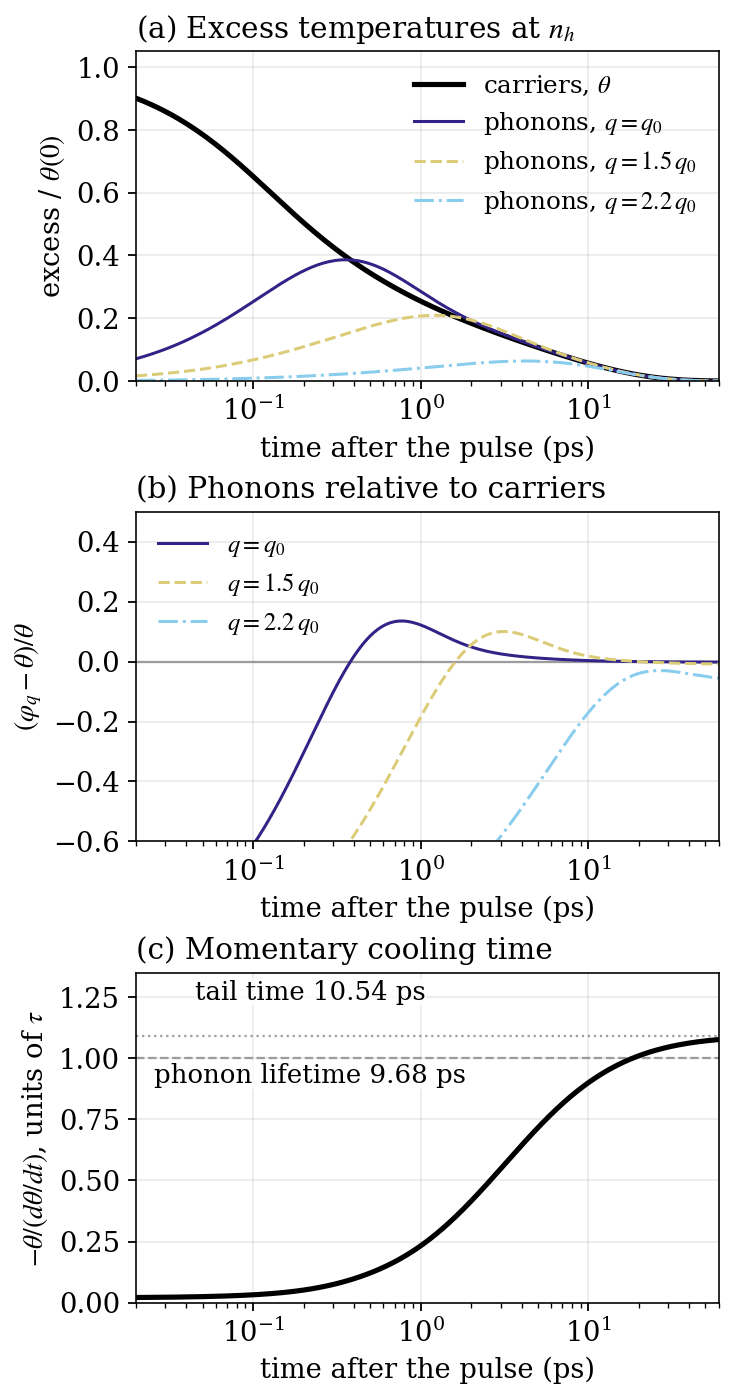

In a model polar semiconductor, a weak pulse heats the carriers but not the longitudinal optical phonons. Consider the phonon mode of wavevector $1.5\,q_0$ (dashed), where $q_0$ is the wavevector a resting carrier gains by absorbing a phonon. Its excess temperature $\varphi_q$ rises towards the carriers' excess $\theta$, while the mode also decays with lifetime $\tau = 9.68$ ps.

At the dashed maximum in (a), gain balances decay: $(\theta-\varphi_q)/t_q=\varphi_q/\tau$, where $t_q$ is the exchange time with the carriers. At the same instant, (b) shows the mode about one tenth colder than the carriers, so $t_q\approx 9.68\times0.1/0.9\approx1.1$ ps.

Once the dashed curve in (b) rises above zero, the mode returns energy to the carriers. They nevertheless keep cooling, because weakly coupled modes, such as $2.2\,q_0$, are still colder and absorb heat. The carriers thus carry energy from one phonon mode to another.

Near 20 ps the mode becomes slightly colder than the carriers again. The remaining carrier heat now drains through the phonons, and the cooling time in (c) climbs past the phonon lifetime.

The carrier density, $n_h\approx9\times10^{17}\ \mathrm{cm^{-3}}$, is too high for the Maxwell statistics assumed here; the times illustrate the mechanism and are not predictions for a material.